# Thickness profile from a self-similar ellipsoidal plume

## Statement

A pulse of vapour of mass $M$ leaves a plane target and expands into vacuum as a self-similar half-ellipsoid. Suppose that the expansion has become inertial, with the front advancing $k$ times as fast along the target normal as along the target surface, and that all the vapour sticks. A flat substrate parallel to the target at distance $z$ then receives a film of thickness

$$
h(\theta)=h_0\left(1+k^2\tan^2\theta\right)^{-3/2},\qquad h_0=\frac{Mk^2}{2\pi\rho z^2}. \tag{1}
$$

Here $\rho$ is the mass density of the film and $\theta$ is the angle from the target normal, seen from the centre of the emitting spot. A point of the substrate at distance $r$ from the axis has $\tan\theta=r/z$. The fraction of the plume mass deposited inside the angle $\theta$ is

$$
F_k(\theta)=1-\left(1+k^2\tan^2\theta\right)^{-1/2}. \tag{2}
$$

Both formulas hold under premises P1 to P4 below, whatever the density profile inside the plume. Two supplements are proved after them.

- For a monatomic ideal gas that obeys premise P5 below, and so starts from rest as a flattened half-ellipsoid, $k$ follows from the initial ratio of the axes through the single quadrature (14), under the condition stated there.
- If the ratio of the axes is still rising while the vapour lands, from a value $\kappa_f$ at first contact towards the limit $k$, the central thickness lies between $(\kappa_f/k)^2h_0$ and $h_0$.

## Premises

Cylindrical coordinates are used, with $r$ the distance from the axis and $\zeta$ the height above the target. A dot denotes a time derivative, and $D/Dt$ the derivative along the flow.

**P1 (geometry).** The target is the plane $\zeta=0$ and the substrate is the unbounded plane $\zeta=z$. The plume is symmetric about the axis. Its mass $M$ is the mass in the half-space $\zeta>0$, and none is added after the pulse.

**P2 (self-similarity).** The front is a half-ellipsoid with radial semi-axis $X(t)$ and axial semi-axis $Z(t)$. The gas density is

$$
\rho_g=\frac{M}{X^2Z}\,f(s),\qquad s^2=\frac{r^2}{X^2}+\frac{\zeta^2}{Z^2}, \tag{3}
$$

where $f$ is a fixed, bounded, non-negative function that vanishes for $s>1$. The velocity is linear in the coordinates:

$$
v_r=\frac{\dot X}{X}\,r,\qquad v_\zeta=\frac{\dot Z}{Z}\,\zeta. \tag{4}
$$

The axial semi-axis starts below $z$ and increases without limit. The instantaneous ratio of the axes is written $\kappa(t)=Z/X$.

**P3 (inertial stage).** Let $t_f$ be the time of first contact, defined by $Z(t_f)=z$. For $t\ge t_f$ the semi-axes are $X=Ut$ and $Z=Wt$, with constant front speeds $U$ and $W$. The ratio of the axes then has the constant value $k=W/U$.

**P4 (complete sticking).** Each atom that reaches the substrate stays where it lands and removes no other atom. The substrate does not disturb the vapour that has yet to arrive. The film has uniform density $\rho$, its thickness is the deposited mass per area divided by $\rho$, and the collecting surface is held at $\zeta=z$.

## Proof

### Step 1. Labels and normalisation

Define the scaled coordinates $\xi=r/X$ and $\eta=\zeta/Z$. By (4),

$$
\frac{D\xi}{Dt}=\frac{v_r}{X}-\frac{r\dot X}{X^2}=0,
$$

and in the same way $D\eta/Dt=0$. Each element of gas therefore keeps its pair $(\xi,\eta)$, which serves as its label, and it keeps its value of $s$.

Since $f(s)$ is constant along the flow, (3) gives

$$
\frac{D\rho_g}{Dt}=-\rho_g\left(\frac{2\dot X}{X}+\frac{\dot Z}{Z}\right)=-\rho_g\,\nabla\cdot\mathbf v .
$$

This is the continuity equation, so (3) and (4) are compatible for any $X(t)$, $Z(t)$ and $f$. No mass crosses the target plane, because $v_\zeta=0$ there.

Introduce polar coordinates for the labels, $\xi=s\sin\chi$ and $\eta=s\cos\chi$, with $0\le\chi\le\pi/2$. The volume element is $2\pi r\,dr\,d\zeta=2\pi X^2Z\,\xi\,d\xi\,d\eta$, and the mass element is

$$
dm=2\pi M f(s)\,s^2\,ds\,\sin\chi\,d\chi. \tag{5}
$$

The integral of $\sin\chi$ over its range is 1. The total mass equals $M$ if

$$
\int_0^1 s^2f(s)\,ds=\frac{1}{2\pi}. \tag{6}
$$

### Step 2. Mass flux at the substrate

By P4 the mass arriving per unit area and time is the normal flux $j=\rho_gv_\zeta$ of the undisturbed flow at $\zeta=z$. Nothing arrives before $t_f$, so P3 applies throughout the deposition. It gives $X^2Z=U^2Wt^3$ and $v_\zeta=z/t$, and hence

$$
j=\frac{Mz}{U^2W\,t^4}\,f(s).
$$

At the point $r=z\tan\theta$ the argument of $f$ follows from

$$
s^2=\frac{z^2\tan^2\theta}{U^2t^2}+\frac{z^2}{W^2t^2}.
$$

It can be written as

$$
s=\frac{t_\theta}{t},\qquad t_\theta=\frac{z}{W}\left(1+k^2\tan^2\theta\right)^{1/2}. \tag{7}
$$

The front, $s=1$, reaches the point at the time $t_\theta$. Afterwards the point samples each shell of the plume in turn, from $s=1$ down to $s=0$.

### Step 3. Integration over the pulse

The deposited mass per area is the time integral of $j$. Substitute $t=t_\theta/s$, for which $|dt|/t^4=s^2\,ds/t_\theta^3$:

$$
\rho h=\int_{t_\theta}^{\infty}j\,dt=\frac{Mz}{U^2W\,t_\theta^3}\int_0^1s^2f(s)\,ds .
$$

The remaining integral is the normalisation (6), so the shape of $f$ drops out. Inserting $t_\theta$ from (7) gives

$$
\rho h=\frac{Mz}{2\pi U^2W}\,\frac{W^3}{z^3}\left(1+k^2\tan^2\theta\right)^{-3/2}.
$$

With $W^2/U^2=k^2$ this is (1).

### Step 4. Enclosed mass

The mass deposited within the radius $r$ is the integral of $\rho h$ over a disc. With $u=k^2r'^2/z^2$, the ring area $2\pi r'\,dr'$ becomes $\pi z^2\,du/k^2$, and

$$
\frac1M\int_0^r\rho h\,2\pi r'\,dr'=\frac12\int_0^{k^2\tan^2\theta}\frac{du}{(1+u)^{3/2}}=1-\left(1+k^2\tan^2\theta\right)^{-1/2}.
$$

This is (2). It tends to 1 as $\theta\to\pi/2$, so the unbounded substrate collects the whole plume.

## Consequences

**Angular law.** A substrate element of area $dA$ lies at the distance $z/\cos\theta$ from the source and is tilted by $\theta$ to the line of sight. It subtends the solid angle $d\Omega=\cos^3\theta\,dA/z^2$. The mass emitted per solid angle is therefore

$$
\frac{dM}{d\Omega}=\frac{\rho h z^2}{\cos^3\theta}=\frac{Mk^2}{2\pi}\left(\cos^2\theta+k^2\sin^2\theta\right)^{-3/2}. \tag{8}
$$

Its value on the axis is $k^3$ times its value along the target surface. For $k=1$ the emission is isotropic over the half-space, and (1) reduces to $h=h_0\cos^3\theta$.

**Equivalent distance.** In terms of $r$, equation (1) reads

$$
h=\frac{M}{2\pi\rho}\,\frac{z/k}{\left[(z/k)^2+r^2\right]^{3/2}}.
$$

The parameters $z$ and $k$ enter through the ratio $z/k$. The film is thus the same as that from an isotropic source of equal mass at the distance $z/k$. Compared with an isotropic source at the distance $z$, it is $k^2$ times as thick at the centre and $k$ times as narrow.

**Cosine power near the axis.** Expansion of (1) gives $\ln(h/h_0)=-\tfrac32k^2\theta^2+O(\theta^4)$, while $\ln\cos^n\theta=-\tfrac12n\theta^2+O(\theta^4)$. A profile $h_0\cos^n\theta$ has the same central curvature as (1) when $n=3k^2$.

**Uniformity and yield.** Let $r_q$ be the radius at which the thickness has fallen to the fraction $q$ of its central value. Equation (1) gives $1+k^2r_q^2/z^2=q^{-2/3}$. Solving for $r_q$, and inserting the same relation in (2), gives

$$
r_q=\frac zk\sqrt{q^{-2/3}-1},\qquad F_k=1-q^{1/3}. \tag{9}
$$

The share of the mass that lands inside the contour at a given fraction $q$ of the central thickness is independent of $k$ and $z$. A larger distance widens the uniform zone in proportion to $z$ and lowers the central thickness as $z^{-2}$, leaving that share unchanged. Setting $q=1/2$ gives the front ratio in terms of the half-thickness radius: $k=z\sqrt{2^{2/3}-1}/r_{1/2}$.

## The front ratio of a monatomic plume

In this section P3 is replaced by a dynamical premise, from which the inertial stage follows as a long-time limit.

**P5 (gas dynamics).** The vapour is an inviscid monatomic ideal gas of uniform and constant entropy, free of body forces, so that its pressure is $p=K\rho_g^{5/3}$ with constant $K$. At $t=0$ it is at rest, with semi-axes $X_0$ and $Z_0=\kappa_0X_0$, where $0<\kappa_0<1$. Its profile is

$$
f(s)=\frac{16}{\pi^2}\left(1-s^2\right)^{3/2}.
$$

This profile satisfies (6), because $\int_0^1s^2(1-s^2)^{3/2}ds=\pi/32$. The pressure vanishes at the front, as the surrounding vacuum requires.

### Equations for the semi-axes

Euler's equation is $D\mathbf v/Dt=-\nabla p/\rho_g=-\nabla H$, where $H=\tfrac52K\rho_g^{2/3}$ is the enthalpy per mass. Let $\beta$ be five times the initial value of $p/\rho_g$ at the origin. Then (3) gives

$$
H=\frac{V}{3}\left(1-s^2\right),\qquad V(t)=\frac{3\beta}{2}\left(\frac{X_0^2Z_0}{X^2Z}\right)^{2/3}.
$$

The element with labels $(\xi,\eta)$ has the acceleration $(\xi\ddot X,\eta\ddot Z)$. The force per mass on it is $-\nabla H=\tfrac23V\,(\xi/X,\eta/Z)$. Euler's equation holds for all labels if

$$
X\ddot X=Z\ddot Z=\tfrac23V. \tag{10}
$$

The shorter axis thus has the larger acceleration. At the start, $\ddot\kappa=\beta(1-\kappa_0^2)/(X_0Z_0)$ is positive, so the ratio of the axes begins to rise.

### Two integrals of the motion

By the definition of $V$ and by (10),

$$
\dot V=-\tfrac23V\left(\frac{2\dot X}{X}+\frac{\dot Z}{Z}\right)=-2\dot X\ddot X-\dot Z\ddot Z .
$$

Integration from rest gives the energy integral

$$
\dot X^2+\tfrac12\dot Z^2+V=\tfrac32\beta. \tag{11}
$$

Next put $S=2X^2+Z^2$, with initial value $S_0$. Differentiating twice and using (10) and (11) gives $\ddot S=4\left(\dot X^2+\tfrac12\dot Z^2+V\right)=6\beta$. Since $\dot S=0$ at the start,

$$
S=S_0+3\beta t^2=\frac{S_0}{\cos^2\tau},\qquad \tau=\arctan\left(t\sqrt{3\beta/S_0}\right). \tag{12}
$$

The reduced time $\tau$ runs from 0 to $\pi/2$ as $t$ runs from 0 to infinity, and $d\tau/dt=\sqrt{3\beta S_0}/S$.

### Equation for the ratio of the axes

Use the algebraic identity

$$
S\left(2\dot X^2+\dot Z^2\right)=\left(2X\dot X+Z\dot Z\right)^2+2\left(X\dot Z-Z\dot X\right)^2 .
$$

By (11) its left side is $S(3\beta-2V)$. On the right, $2X\dot X+Z\dot Z=\dot S/2=3\beta t$ and $X\dot Z-Z\dot X=X^2\dot\kappa$. Inserting (12) cancels the terms in $t^2$ and leaves

$$
2X^4\dot\kappa^2=3\beta S_0-2SV .
$$

Because $S=X^2(2+\kappa^2)$ and $(X^2Z)^{2/3}=X^2\kappa^{2/3}$, the product $SV$ is a function of $\kappa$:

$$
SV=\frac{3\beta S_0}{2}\,\frac{G(\kappa)}{G_0},\qquad G(\kappa)=\frac{2+\kappa^2}{\kappa^{2/3}},\qquad G_0=G(\kappa_0).
$$

Changing from $t$ to $\tau$ and using $S/X^2=2+\kappa^2$ gives

$$
\left(\frac{d\kappa}{d\tau}\right)^2=\frac{(2+\kappa^2)^2}{2}\left(1-\frac{G(\kappa)}{G_0}\right). \tag{13}
$$

Both $\beta$ and the absolute size of the plume have disappeared from this equation.

### Quadrature

Put $w=\kappa^{2/3}$ and $w_0=\kappa_0^{2/3}$. Then $1-G/G_0=(G_0w-2-w^3)/(G_0w)$. The cubic vanishes at $w_0$ and factorises as

$$
G_0w-2-w^3=(w-w_0)(w_1-w)(w-w_2),\qquad w_{1,2}=\tfrac12\left(-w_0\pm\sqrt{w_0^2+8/w_0}\right).
$$

For $\kappa_0<1$ the roots are ordered as $w_2<0<w_0<1<w_1$. With $d\kappa=\tfrac32w^{1/2}dw$, equation (13) becomes

$$
\left(\frac{dw}{d\tau}\right)^2=\frac{2(2+w^3)^2}{9G_0w^2}\,(w-w_0)(w_1-w)(w-w_2).
$$

Substitute $w(\psi)=w_0+(w_1-w_0)\sin^2\psi$. Since $(dw/d\psi)^2=4(w-w_0)(w_1-w)$, the two factors that vanish at the turning points cancel, and

$$
\tau(\psi)=\sqrt{18G_0}\int_0^\psi\frac{w(\psi')\,d\psi'}{\left[2+w(\psi')^3\right]\sqrt{w(\psi')-w_2}}. \tag{14}
$$

The integrand is positive, so $\tau$ increases with $\psi$. Provided that (14) exceeds $\pi/2$ at $\psi=\pi/2$, infinite time corresponds to a unique $\psi_\infty<\pi/2$. The ratio $\kappa$ then rises monotonically to the limit

$$
k=w(\psi_\infty)^{3/2},\qquad \tau(\psi_\infty)=\frac\pi2. \tag{15}
$$

The semi-axes follow from (12):

$$
X=\frac{1}{\cos\tau}\sqrt{\frac{S_0}{2+\kappa^2}},\qquad Z=\kappa X. \tag{16}
$$

At long times $S/t^2\to3\beta$, so $X/t\to U=\sqrt{3\beta/(2+k^2)}$ and $Z/t\to W=kU$. This is the inertial stage of P3. The parameter $\beta$ sets the front speeds, and $\kappa_0$ fixes their ratio.

## Bounds at a finite distance

Keep P1, P2 and P4, and replace P3 by the weaker condition $\kappa_f\le\kappa(t)\le k$ for $t\ge t_f$, where $\kappa_f=\kappa(t_f)$. The monotonic solution just found meets this condition.

**Enclosed mass.** The element with labels $(\xi,\eta)$ lands at the time $t_*$ at which $\eta Z(t_*)=z$. Since $\eta\le1$, this time is not earlier than $t_f$. The element lands at $r=\xi X(t_*)$, so its landing angle $\theta_*$ obeys

$$
\tan\theta_*=\frac{\xi X(t_*)}{\eta Z(t_*)}=\frac{\tan\chi}{\kappa(t_*)}.
$$

Each element with $\tan\chi\le\kappa_f\tan\theta$ therefore lands inside the angle $\theta$, and no element with $\tan\chi>k\tan\theta$ does. By (5) and (6), the fraction of the mass with label angle below $\chi$ is $1-\cos\chi=1-(1+\tan^2\chi)^{-1/2}$. The fraction $F$ deposited inside $\theta$ thus satisfies

$$
F_{\kappa_f}(\theta)\le F(\theta)\le F_k(\theta), \tag{17}
$$

where $F_{\kappa_f}$ is (2) with $\kappa_f$ in place of $k$. For $\kappa_f=k$ this is a second proof of (2).

**Central thickness.** On the axis $s=z/Z$, so $|ds|=z\dot Z\,dt/Z^2$. Equations (3) and (4) then give $j\,dt=Mf(s)\,|ds|/X^2$. With $1/X^2=\kappa^2s^2/z^2$,

$$
h(0)=\frac{M}{\rho z^2}\int_0^1\kappa^2s^2f(s)\,ds,
$$

where $\kappa$ is taken at the time when $Z=z/s$. Replacing $\kappa$ by its lower and upper bounds and using (6) gives

$$
\left(\frac{\kappa_f}{k}\right)^2h_0\le h(0)\le h_0. \tag{18}
$$

For a given plume, $t_f$ grows without limit as $z$ increases. Then $\kappa_f\to k$, and both pairs of bounds close on the inertial result.

## Illustration: diamond-like carbon from a graphite target

A pulsed laser ablates a graphite target, and a diamond-like carbon film grows on a parallel substrate at $z$ = 60 mm during $N$ = 5000 identical pulses whose deposits add.

**Target.** The target is modelled as an AB stack of honeycomb layers, with four atoms in a hexagonal cell of volume $\tfrac{\sqrt3}{2}a^2c$. The compiled lattice constants are $a$ = 2.461 Å (Wikipedia) and $c$ = 6.7076 Å (Lebedeva 2016). With an atomic mass $m_{\mathrm C}$ of 12.011 amu, the target density $\rho_t=8m_{\mathrm C}/(\sqrt3\,a^2c)$ is 2.27 g/cm³.

**Assumed parameters.** The following are assumptions of the model, and the results below belong to that model.

- The vapour obeys P5 and the film obeys P4.
- The spot radius, which is also the initial radial semi-axis, is $X_0$ = 0.5 mm.
- The initial axial semi-axis is $Z_0$ = 0.05 mm.
- Each pulse removes a uniform depth $d$ = 50 nm from the spot.
- The film density is $\rho$ = 3.0 g/cm³.

The plume mass per pulse, $M=\rho_t\pi X_0^2d$, is 8.90 × 10⁻¹¹ kg.

**Front ratio.** The initial ratio $\kappa_0$ = 0.10 gives $G_0$ = 9.33 and the roots $w_0$ = 0.215, $w_1$ = 2.94 and $w_2$ = −3.16. At $\psi=\pi/2$ the integral (14) equals 1.90, which exceeds $\pi/2$, so the ratio of the axes rises monotonically. Equation (15) gives $\psi_\infty$ = 1.07 and $k$ = 3.53. The initially flattened plume ends elongated along the normal. Setting $Z=z$ in (16), with $\tau$ from (14), gives the ratio at first contact, $\kappa_f$ = 3.47.

**Profile.** By (1) the central thickness per pulse is $h_0$ = 0.0164 nm, which is 12.5 times that from an isotropic plume of the same mass. The table lists the total thickness $Nh$ from (1) and the two bounds (17) on the enclosed mass, of which the upper one is the inertial value (2).

| $r$ (mm) | $\theta$ (degrees) | $Nh$ (nm) | $F_{\kappa_f}$ (%) | $F_k$ (%) |
|---|---|---|---|---|
| 0 | 0 | 81.9 | 0 | 0 |
| 10 | 9.5 | 52.4 | 13.4 | 13.8 |
| 20 | 18.4 | 22.2 | 34.6 | 35.3 |
| 30 | 26.6 | 9.79 | 50.0 | 50.7 |
| 50 | 39.8 | 2.72 | 67.3 | 67.8 |

By (9), the thickness falls to half its central value at a radius of 13.0 mm, or an angle of 12.2 degrees, and this circle holds 20.6 % of the ablated mass. The thickness stays above the fraction $q$ = 0.95 of its central value within a radius of 3.17 mm, which holds 1.7 % of the mass.

The film is sharply peaked on the axis, and is thicker than that from an isotropic plume of the same mass out to $r$ = 47 mm. The figure plots the total thickness $Nh$ from (1) against $r$ for $k$ = 3.53 and for $k=1$, with $z$ = 60 mm and $N$ = 5000 pulses. The cosine power with $n=3k^2$ = 37, also drawn, follows the profile near the axis but is already too low at the half-thickness radius $r_{1/2}$ and misses the broad tail.

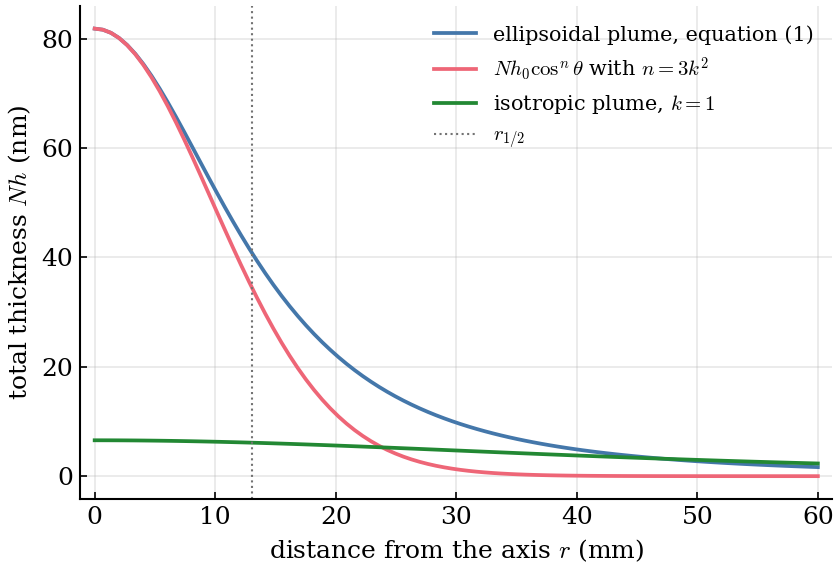

By (18), the finite distance lowers the central thickness by at most 3.6 % from its inertial value. After 5000 pulses the centre of the model film is between 78.9 nm and 81.9 nm thick.